\section*{Gauge transformation of the derivative couplings and the vanishing field tensor}

When the electronic states of a defect are chosen anew at each position of the surrounding nuclei, the nuclear kinetic energy acts on these states and couples them. The coupling matrices depend on the choice of states. We derive their transformation law, build from them a field tensor that transforms covariantly, and prove that this tensor is zero when the set of states is complete. We then evaluate each term for a model Ti$^{3+}$ centre in an oxide.

\subsection*{1. Premises and notation}

\textbf{P1.} The nuclei are described by real rectilinear coordinates $R=(R_1,R_2,\dots)$ with constant masses $M_a$. With $\partial_a=\partial/\partial R_a$, the Hamiltonian is
\begin{equation}
H=-\sum_a\frac{\hbar^2}{2M_a}\,\partial_a^2+H_e(R),
\label{eq:H}
\end{equation}
where $H_e$ contains the electronic energy and the repulsion of the nuclei.

\textbf{P2.} The electronic states lie in a space of finite dimension $N$ that does not depend on $R$. In a fixed orthonormal basis of that space, a state is a column of $N$ complex numbers and $H_e(R)$ is a Hermitian $N\times N$ matrix, which we take to be a smooth function of $R$.

\textbf{P3.} In an open region of nuclear coordinates we choose $n\le N$ orthonormal states $\phi_1(R),\dots,\phi_n(R)$ with continuous second derivatives. By Schwarz's theorem their mixed second derivatives do not depend on the order of differentiation.

\textbf{P4.} A change of basis is given by an $n\times n$ unitary matrix $U(R)$ with continuous second derivatives in the same region.

The indices $a,b$ label nuclear coordinates, and $j,k,l$ label electronic states. All sums are written out. A dagger denotes the conjugate transpose, $1$ is the unit matrix of the appropriate size, and $[A,B]=AB-BA$.

We collect the chosen states as the columns of an $N\times n$ matrix $\Phi=(\phi_1,\dots,\phi_n)$. Orthonormality and the projector $P$ onto the chosen states then read
\begin{equation}
\Phi^\dagger\Phi=1,\qquad P=\Phi\Phi^\dagger,\qquad (1-P)\Phi=0 .
\label{eq:P}
\end{equation}
The basis is called \emph{complete} if $n=N$ and \emph{truncated} if $n<N$. For a complete basis $\Phi$ is square, so its left inverse $\Phi^\dagger$ is also its right inverse, and $P=1$. The basis is called \emph{adiabatic} if its members are eigenvectors of $H_e(R)$. Sections 2 to 5 do not require it to be adiabatic.

\subsection*{2. The Born--Huang expansion}

We write the total wavefunction as a sum of electronic states multiplied by nuclear amplitudes $\chi_j(R)$, which form a column $\chi$:
\begin{equation}
\Psi(R)=\sum_{j=1}^n\phi_j(R)\,\chi_j(R)=\Phi\chi .
\label{eq:BH}
\end{equation}
The derivatives in \eqref{eq:H} act on both factors. Their action on the electronic factor defines one $n\times n$ matrix of \emph{derivative couplings} for each coordinate:
\begin{equation}
F_a=\Phi^\dagger\partial_a\Phi,\qquad F_{a,jk}=\phi_j^\dagger\,\partial_a\phi_k .
\label{eq:F}
\end{equation}
The element $F_{a,jk}$ is the amplitude of state $j$ that state $k$ acquires per unit displacement along $R_a$. Differentiating $\Phi^\dagger\Phi=1$ gives
\begin{equation}
(\partial_a\Phi^\dagger)\Phi=-\Phi^\dagger\partial_a\Phi,\qquad\text{that is,}\qquad F_a^\dagger=-F_a .
\label{eq:anti}
\end{equation}
For real states $F_a$ is therefore real and antisymmetric, and its diagonal is zero.

The derivative of a state has a part inside the chosen set and a part outside it. To separate them, insert $1=P+(1-P)$ between two differentiated factors. By \eqref{eq:anti}, the term with $P$ is $(\partial_a\Phi^\dagger)\Phi\,\Phi^\dagger\partial_b\Phi=-F_aF_b$. Hence
\begin{equation}
(\partial_a\Phi^\dagger)(\partial_b\Phi)=-F_aF_b+B_{ab},\qquad
B_{ab}=(\partial_a\Phi^\dagger)(1-P)(\partial_b\Phi).
\label{eq:split}
\end{equation}
The matrix $B_{ab}$ collects the parts of the derivatives that lie outside the chosen set.

For the kinetic energy, the product rule gives
\begin{equation}
\Phi^\dagger\partial_a^2(\Phi\chi)=\partial_a^2\chi+2F_a\partial_a\chi+(\Phi^\dagger\partial_a^2\Phi)\chi .
\label{eq:kin}
\end{equation}
Differentiating \eqref{eq:F} gives $\partial_aF_a=(\partial_a\Phi^\dagger)(\partial_a\Phi)+\Phi^\dagger\partial_a^2\Phi$. With \eqref{eq:split} this becomes $\Phi^\dagger\partial_a^2\Phi=\partial_aF_a+F_a^2-B_{aa}$. We now define the \emph{covariant derivative} $D_a$ and form its square:
\begin{equation}
D_a=\partial_a+F_a,\qquad
D_a^2\chi=\partial_a^2\chi+2F_a\partial_a\chi+(\partial_aF_a+F_a^2)\chi .
\label{eq:D}
\end{equation}
The right side of \eqref{eq:kin} is thus $(D_a^2-B_{aa})\chi$. Multiplying $H\Psi=E\Psi$ from the left by $\Phi^\dagger$ yields the coupled nuclear equations
\begin{equation}
\left[\sum_a\frac{\hbar^2}{2M_a}\left(-D_a^2+B_{aa}\right)+V\right]\chi=E\chi,\qquad V=\Phi^\dagger H_e\Phi .
\label{eq:nuc}
\end{equation}
For a complete basis $B_{aa}=0$, and \eqref{eq:nuc} is equivalent to the Schr\"odinger equation because $\Phi$ is invertible. For a truncated basis it is the projection of that equation onto wavefunctions of the form \eqref{eq:BH}.

\subsection*{3. Change of basis}

A \emph{gauge transformation} replaces the chosen states by unitary combinations of themselves, with coefficients that may depend on the geometry. The nuclear amplitudes change in the opposite way, so that $\Psi$ stays the same:
\begin{equation}
\Phi'=\Phi U,\qquad \chi'=U^\dagger\chi .
\label{eq:gauge}
\end{equation}
The new states are orthonormal, since $\Phi'^\dagger\Phi'=U^\dagger U=1$. They span the same space, since $P'=\Phi UU^\dagger\Phi^\dagger=P$.

Inserting \eqref{eq:gauge} into the definition \eqref{eq:F} gives
\begin{equation}
F_a'=U^\dagger\Phi^\dagger\left[(\partial_a\Phi)U+\Phi\,\partial_aU\right].
\end{equation}
With $\Phi^\dagger\Phi=1$ we obtain the first result, the transformation law of the couplings:
\begin{equation}
\boxed{F_a'=U^\dagger F_aU+U^\dagger\partial_aU .}
\label{eq:Flaw}
\end{equation}
The first term expresses the old couplings in the new basis. The second comes from the variation of $U$ with geometry and is present even if $F_a=0$. The size of a derivative coupling is therefore a property of the chosen basis as well as of the Hamiltonian.

We abbreviate the two terms as $\tilde F_a=U^\dagger F_aU$ and $A_a=U^\dagger\partial_aU$. The definition of $A_a$ and the derivative of $U^\dagger U=1$ give
\begin{equation}
\partial_aU=UA_a,\qquad \partial_aU^\dagger=-A_aU^\dagger .
\label{eq:dU}
\end{equation}
The new covariant derivative then acts on the new amplitudes as
\begin{equation}
\begin{aligned}
D_a'\chi'&=\partial_a(U^\dagger\chi)+(\tilde F_a+A_a)U^\dagger\chi\\
&=-A_aU^\dagger\chi+U^\dagger\partial_a\chi+U^\dagger F_a\chi+A_aU^\dagger\chi
=U^\dagger D_a\chi .
\end{aligned}
\label{eq:Dlaw}
\end{equation}
As an operator identity this is $D_a'=U^\dagger D_aU$. We call a quantity \emph{covariant} if it transforms in this way, with no added term.

The other matrices in \eqref{eq:nuc} are covariant too. The definition of $V$ gives $V'=U^\dagger VU$. By \eqref{eq:P}, the factor $1-P$ removes the term $\Phi\,\partial_aU$ from $\partial_a\Phi'$, so $B_{ab}'=U^\dagger B_{ab}U$. Consequently, if $\chi$ solves \eqref{eq:nuc} with energy $E$, then $\chi'$ solves the primed equation with the same energy, whether the basis is complete or truncated.

\subsection*{4. The field tensor and its covariance}

Ordinary partial derivatives commute. To find the commutator of two covariant derivatives, apply them in succession to a twice continuously differentiable column $\chi$:
\begin{equation}
D_aD_b\chi=\partial_a\partial_b\chi+F_a\partial_b\chi+F_b\partial_a\chi+(\partial_aF_b+F_aF_b)\chi .
\end{equation}
The first three terms together are symmetric in $a$ and $b$, so they cancel when $D_bD_a\chi$ is subtracted. What remains is multiplication by a matrix, the \emph{field tensor}:
\begin{equation}
[D_a,D_b]\chi=C_{ab}\chi,\qquad
C_{ab}=\partial_aF_b-\partial_bF_a+[F_a,F_b].
\label{eq:C}
\end{equation}
We denote its curl part by $K_{ab}=\partial_aF_b-\partial_bF_a$ and transform the curl and the commutator separately.

The product rule and \eqref{eq:dU} give
\begin{equation}
\begin{aligned}
\partial_a\tilde F_b&=U^\dagger(\partial_aF_b)U-A_a\tilde F_b+\tilde F_bA_a,\\
\partial_aA_b&=-A_aA_b+U^\dagger\partial_a\partial_bU .
\end{aligned}
\end{equation}
Add these two lines and subtract the same sum with $a$ and $b$ exchanged. The second derivatives of $U$ cancel by P4, which leaves
\begin{equation}
K_{ab}'=U^\dagger K_{ab}U-X_{ab},\qquad
X_{ab}=[\tilde F_a,A_b]+[A_a,\tilde F_b]+[A_a,A_b].
\label{eq:Klaw}
\end{equation}
Next expand the commutator of $F_a'=\tilde F_a+A_a$ with $F_b'=\tilde F_b+A_b$. Since $\tilde F_a\tilde F_b=U^\dagger F_aF_bU$, the result is
\begin{equation}
[F_a',F_b']=U^\dagger[F_a,F_b]U+X_{ab}.
\label{eq:Llaw}
\end{equation}
The same extra matrix $X_{ab}$ appears in \eqref{eq:Klaw} and \eqref{eq:Llaw} with opposite signs. Their sum gives the second result:
\begin{equation}
\boxed{C_{ab}'=U^\dagger C_{ab}U .}
\label{eq:Claw}
\end{equation}
Completeness was not used, so this law holds for every $n$. It is a similarity transformation at each geometry, and it preserves the eigenvalues of $C_{ab}$ and the number $\mathrm{tr}(C_{ab}^\dagger C_{ab})$. In particular, a field tensor that is zero in one gauge is zero in every gauge, and one that is nonzero cannot be made zero by a gauge transformation.

\subsection*{5. The field tensor of a complete basis}

Differentiate the definition \eqref{eq:F} of $F_b$ with respect to $R_a$:
\begin{equation}
\partial_aF_b=(\partial_a\Phi^\dagger)(\partial_b\Phi)+\Phi^\dagger\partial_a\partial_b\Phi .
\end{equation}
The last term is symmetric in $a$ and $b$ by P3 and drops out of the curl. Applying \eqref{eq:split} to the remaining terms gives
\begin{equation}
K_{ab}=(-F_aF_b+B_{ab})-(-F_bF_a+B_{ba})=-[F_a,F_b]+B_{ab}-B_{ba}.
\end{equation}
Moving the commutator to the left side, we find
\begin{equation}
C_{ab}=(\partial_a\Phi^\dagger)(1-P)(\partial_b\Phi)-(\partial_b\Phi^\dagger)(1-P)(\partial_a\Phi).
\label{eq:CB}
\end{equation}
Both terms contain $1-P$, the projector onto the omitted states. For a complete basis this projector is zero, and we obtain the third result, the \emph{curl condition}:
\begin{equation}
\boxed{C_{ab}=\partial_aF_b-\partial_bF_a+[F_a,F_b]=0\qquad(n=N).}
\label{eq:curl}
\end{equation}
It holds throughout any region in which P2 and P3 hold. It states that the curl of the couplings equals minus their commutator; neither needs to vanish separately.

The curl condition is tied to the removal of the couplings. A basis is called \emph{strictly diabatic} if $F_a'=0$ for all $a$. By \eqref{eq:Flaw}, this requires
\begin{equation}
\partial_aU=-F_aU .
\label{eq:adt}
\end{equation}
If \eqref{eq:adt} has a unitary solution in a region, then $C_{ab}'=0$ there by the definition \eqref{eq:C}, and $C_{ab}=0$ by \eqref{eq:Claw}. A vanishing field tensor is thus necessary for a strictly diabatic basis to exist.

For a complete basis we can write down a solution. Fix a reference geometry $R_0$ and set $U(R)=\Phi^\dagger(R)\Phi(R_0)$, which is a product of two unitary matrices. Inserting $\Phi\Phi^\dagger=1$ and using \eqref{eq:anti} gives
\begin{equation}
\partial_aU=(\partial_a\Phi^\dagger)\Phi\,\Phi^\dagger\Phi(R_0)=-F_aU .
\label{eq:sol}
\end{equation}
The new basis is $\Phi U=\Phi(R_0)$, which does not move with the nuclei. In it, the coupling between the nuclear amplitudes is carried by the off-diagonal elements of $V'$.

\subsection*{6. Adiabatic states and truncation}

Now let $H_e\phi_k=E_k\phi_k$. By the implicit function theorem, a nondegenerate eigenvalue of a smooth Hermitian matrix has a normalised eigenvector that can be chosen smooth in a neighbourhood. The complete adiabatic basis therefore satisfies P3, and with it \eqref{eq:curl}, near every geometry at which all $N$ levels are distinct.

At such a geometry, differentiate the eigenvalue equation and multiply from the left by $\phi_j^\dagger$ with $j\ne k$. Writing $h_{a,jk}=\phi_j^\dagger(\partial_aH_e)\phi_k$, we get $h_{a,jk}+E_jF_{a,jk}=E_kF_{a,jk}$, or
\begin{equation}
F_{a,jk}=\frac{h_{a,jk}}{E_k-E_j}\qquad(j\ne k).
\label{eq:HF}
\end{equation}

If we keep the first $n$ adiabatic states, then $1-P=\sum_{l>n}\phi_l\phi_l^\dagger$. By \eqref{eq:anti}, $B_{ab,jk}=-\sum_{l>n}F_{a,jl}F_{b,lk}$, where the couplings on the right are those of the complete basis. Equations \eqref{eq:CB} and \eqref{eq:HF} then give, for $j,k\le n$,
\begin{equation}
C_{ab,jk}=\sum_{l>n}\frac{h_{a,jl}\,h_{b,lk}-h_{b,jl}\,h_{a,lk}}{(E_l-E_j)(E_l-E_k)} .
\label{eq:trunc}
\end{equation}
The field tensor of a truncated set is fixed by its couplings to the omitted states. Each denominator is a product of two gaps between a kept and an omitted level.

\subsection*{7. The $T\otimes(e+t_2)$ model}

We model a Ti$^{3+}$ centre in an oxide as one electron at a site of octahedral symmetry, with spin--orbit coupling left out. The electronic space is spanned by the three real orbitals $d_{yz}$, $d_{zx}$ and $d_{xy}$, written $|1\rangle$, $|2\rangle$ and $|3\rangle$. Thus $N=3$, and completeness refers to this space.

The orbitals couple linearly to five displacements of the oxygen neighbours. The pair $R_\theta,R_\epsilon$ has $e$ symmetry and describes tetragonal and orthorhombic distortions. The triple $R_\xi,R_\eta,R_\zeta$ has $t_2$ symmetry and describes shears. With assumed coupling constants $g_E>0$ and $g_T>0$, the model is defined by
\begin{equation}
H_e=V_0(R)\,1+
\begin{pmatrix}
w_1&g_TR_\zeta&g_TR_\eta\\
g_TR_\zeta&w_2&g_TR_\xi\\
g_TR_\eta&g_TR_\xi&w_3
\end{pmatrix},
\label{eq:model}
\end{equation}
\begin{equation}
w_{1,2}=g_E\left(\tfrac12R_\theta\mp\tfrac{\sqrt3}{2}R_\epsilon\right),\qquad w_3=-g_ER_\theta ,
\label{eq:w}
\end{equation}
where the upper sign belongs to $w_1$. The elastic energy $V_0$ shifts all three levels equally. It changes neither the eigenvectors nor the gaps, so we measure energies from it.

This model shows how the adiabatic basis can fail P3 at a degeneracy. Fix $R_\theta<0$, set $R_\xi=R_\eta=0$, and define $\rho\ge0$ and $\gamma$ by
\begin{equation}
\rho\cos\gamma=\tfrac{\sqrt3}{2}g_ER_\epsilon,\qquad \rho\sin\gamma=g_TR_\zeta .
\end{equation}
The state $\phi_3=|3\rangle$ is then decoupled, and it lies highest for $\rho<\tfrac32g_E|R_\theta|$. The other two levels are $E_{1,2}=\tfrac12g_ER_\theta\mp\rho$, which meet in a conical intersection at $\rho=0$. Their eigenvectors are
\begin{equation}
\phi_1=\cos\tfrac\gamma2\,|1\rangle-\sin\tfrac\gamma2\,|2\rangle,\qquad
\phi_2=\sin\tfrac\gamma2\,|1\rangle+\cos\tfrac\gamma2\,|2\rangle .
\end{equation}
For the two coordinates of this plane, \eqref{eq:F} gives $F_{a,12}=-F_{a,21}=\tfrac12\partial_a\gamma$, and the other elements are zero. The two coupling matrices are multiples of one constant matrix, so they commute, and the curl of a gradient is zero. Hence $C_{\epsilon\zeta}=0$ for $\rho>0$. Yet one circuit around the intersection, with $\gamma$ increasing, gives
\begin{equation}
\oint\sum_aF_{a,12}\,dR_a=\int_0^{2\pi}\tfrac12\,d\gamma=\pi ,
\end{equation}
and reverses the signs of $\phi_1$ and $\phi_2$. The eigenvectors depend on the direction $\gamma$ however small $\rho$ is, so they have no limit at $\rho=0$. The adiabatic basis fails P3 at that point, and Stokes's theorem cannot be applied to its couplings on the enclosed disc. The curl condition is a local statement and permits a nonzero integral around a degeneracy.

\subsection*{8. Numerical illustration}

We assume $g_E=2$~eV/\AA{} and $g_T=0.8$~eV/\AA; all numbers below belong to the model with these parameters. We fix $R_\theta=-0.1$~\AA, $R_\epsilon=0.03$~\AA{} and $R_\zeta=0$, and examine the plane of the two shears $u=R_\eta$ and $v=R_\xi$ near $u=v=0$.

At this origin \eqref{eq:model} is diagonal, and we choose real eigenvectors that reduce there to $\phi_j=|j\rangle$. The levels are $w_1=-0.152$~eV, $w_2=-0.0480$~eV and $w_3=0.200$~eV. The gaps $\Delta_{jk}=w_j-w_k$ are $\Delta_{21}=0.104$~eV, $\Delta_{32}=0.248$~eV and $\Delta_{31}=0.352$~eV, so the levels are distinct.

\textbf{The commutator.} With $V_0$ removed, the derivatives of the Hamiltonian are
\begin{equation}
\partial_uH_e=g_T\left(|1\rangle\langle3|+|3\rangle\langle1|\right),\qquad
\partial_vH_e=g_T\left(|2\rangle\langle3|+|3\rangle\langle2|\right).
\label{eq:dH}
\end{equation}
Equation \eqref{eq:HF} gives the couplings at the origin, marked by a superscript 0:
\begin{equation}
F_u^0=\begin{pmatrix}0&0&f_u\\0&0&0\\-f_u&0&0\end{pmatrix},\qquad
F_v^0=\begin{pmatrix}0&0&0\\0&0&f_v\\0&-f_v&0\end{pmatrix}.
\label{eq:F0}
\end{equation}
Here $f_u=g_T/\Delta_{31}=2.27$~\AA$^{-1}$ and $f_v=g_T/\Delta_{32}=3.23$~\AA$^{-1}$. Multiplying the matrices gives
\begin{equation}
[F_u^0,F_v^0]_{12}=-\kappa,\qquad \kappa=f_uf_v=\frac{g_T^2}{\Delta_{31}\Delta_{32}},
\label{eq:kappa}
\end{equation}
with $\kappa=7.331$~\AA$^{-2}$.

\textbf{The curl.} We compute the curl without using \eqref{eq:curl}. For a complete basis $\partial_a\Phi=\Phi F_a$, so to first order in the shears
\begin{equation}
\phi_1=|1\rangle-f_uu\,|3\rangle,\qquad \phi_2=|2\rangle-f_vv\,|3\rangle .
\end{equation}
The levels have no first-order shift, because the matrices \eqref{eq:dH} have zero diagonals. Inserting these states into \eqref{eq:HF} gives, to first order,
\begin{equation}
F_{u,12}=-\frac{g_Tf_v}{\Delta_{21}}\,v,\qquad F_{v,12}=-\frac{g_Tf_u}{\Delta_{21}}\,u .
\end{equation}
The slopes at the origin are $\partial_uF_{v,12}=-17.50$~\AA$^{-2}$ and $\partial_vF_{u,12}=-24.83$~\AA$^{-2}$. Since $\Delta_{31}-\Delta_{32}=\Delta_{21}$, their difference is
\begin{equation}
K_{uv,12}=\frac{g_T^2}{\Delta_{21}}\left(\frac1{\Delta_{32}}-\frac1{\Delta_{31}}\right)=\kappa .
\end{equation}
The curl cancels the commutator \eqref{eq:kappa}, as the curl condition requires. Diagonalising \eqref{eq:model} numerically at shears of $\pm0.0001$~\AA{} and taking central differences of \eqref{eq:HF} gives the same curl, $7.331$~\AA$^{-2}$.

The plot below shows the two slopes, the curl and the commutator at $u=v=0$ as functions of $R_\epsilon$, with $R_\theta=-0.1$~\AA{} and the coupling constants held fixed. As $R_\epsilon$ decreases, the gap $\Delta_{21}$ closes and both slopes grow in magnitude like $1/\Delta_{21}$, but their difference, the curl, stays finite. The curl and the commutator are equal and opposite over the whole range, as \eqref{eq:curl} requires.

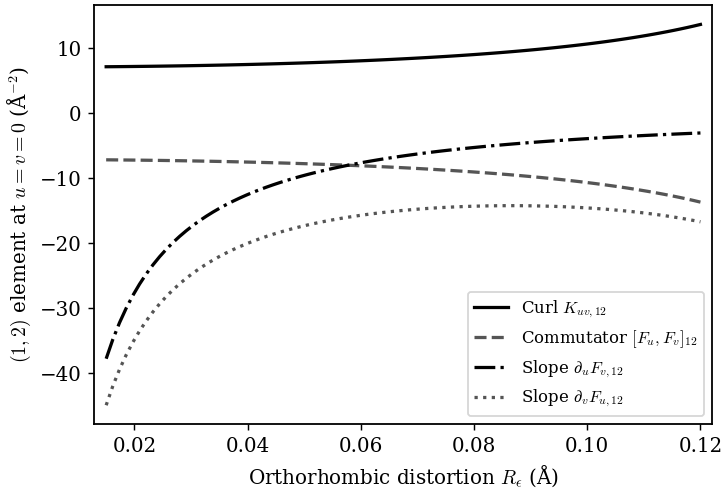

\textbf{Another gauge.} Apply $U_3=\exp(uF_u^0)\exp(vF_v^0)$, which is unitary because both exponents are anti-Hermitian. At the origin $U_3=1$ and $A_a=F_a^0$, so \eqref{eq:Klaw} gives $X_{uv}=3[F_u^0,F_v^0]$. The $(1,2)$ element of the curl becomes $4\kappa$ and that of the commutator becomes $-4\kappa$. Their sum is still zero.

\textbf{Truncation to two states.} Now keep $\phi_1$ and $\phi_2$ and omit $\phi_3$. The coupling matrices are the upper left $2\times2$ blocks of the complete ones. The curl element remains $\kappa$, but the blocks of \eqref{eq:F0} are zero, and so is their commutator. At the origin, therefore,
\begin{equation}
C_{uv}=\kappa J,\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},
\end{equation}
in agreement with the single term $l=3$ of \eqref{eq:trunc}.

To change the gauge within this pair, take $U_2=\exp(isu\sigma_1)\exp(isv\sigma_3)$, with the Pauli matrices $\sigma_1,\sigma_3$ and the choice $s=2$~\AA$^{-1}$. At the origin $U_2=1$ and $X_{uv}=-s^2[\sigma_1,\sigma_3]=2s^2J$. The curl element becomes $\kappa-2s^2$ and the commutator element $2s^2$, so their sum is still $\kappa$. The table lists the $(1,2)$ elements at the origin in \AA$^{-2}$.

\begin{center}
\begin{tabular}{lrrr}
\hline
Basis & Curl & Commutator & Field tensor\\
\hline
Three states, adiabatic & 7.33 & -7.33 & 0\\
Three states, after $U_3$ & 29.32 & -29.32 & 0\\
Two states, adiabatic & 7.33 & 0 & 7.33\\
Two states, after $U_2$ & -0.67 & 8.00 & 7.33\\
\hline
\end{tabular}
\end{center}

\textbf{The coupling that cannot be removed.} Consider a square of side $L=0.04$~\AA{} centred on the origin of the $(u,v)$ plane. The shear part of \eqref{eq:model} has eigenvalues $0$ and $\pm g_T\sqrt{u^2+v^2}$. By Weyl's inequality, no level moves by more than $g_TL/\sqrt2=0.0226$~eV within the square. This is less than half of either adjacent gap, so the levels stay distinct there.

For two real states $F_a=F_{a,12}J$, and the commutator vanishes throughout the square. A real rotation $U=\exp(\vartheta J)$ through a smooth angle $\vartheta(u,v)$ commutes with $J$, so \eqref{eq:Flaw} reduces to $F_{a,12}'=F_{a,12}+\partial_a\vartheta$. The gradient contributes nothing to a closed integral. Stokes's theorem, with the boundary traversed anticlockwise, then gives
\begin{equation}
\oint\left(F_{u,12}'\,du+F_{v,12}'\,dv\right)=\iint C_{uv,12}\,du\,dv=\kappa L^2+O(L^4),
\end{equation}
where the terms of $C_{uv,12}$ linear in $u$ and $v$ integrate to zero by symmetry. The leading term is $\kappa L^2=0.0117$.

The boundary has length $4L$. Whatever angle $\vartheta(u,v)$ is chosen, the tangential coupling must therefore reach, somewhere on the boundary, a magnitude of at least $\kappa L/4=0.0733$~\AA$^{-1}$, to leading order in $L$. With the third state restored, the field tensor is zero, and the transformation \eqref{eq:sol} removes all derivative couplings throughout the square.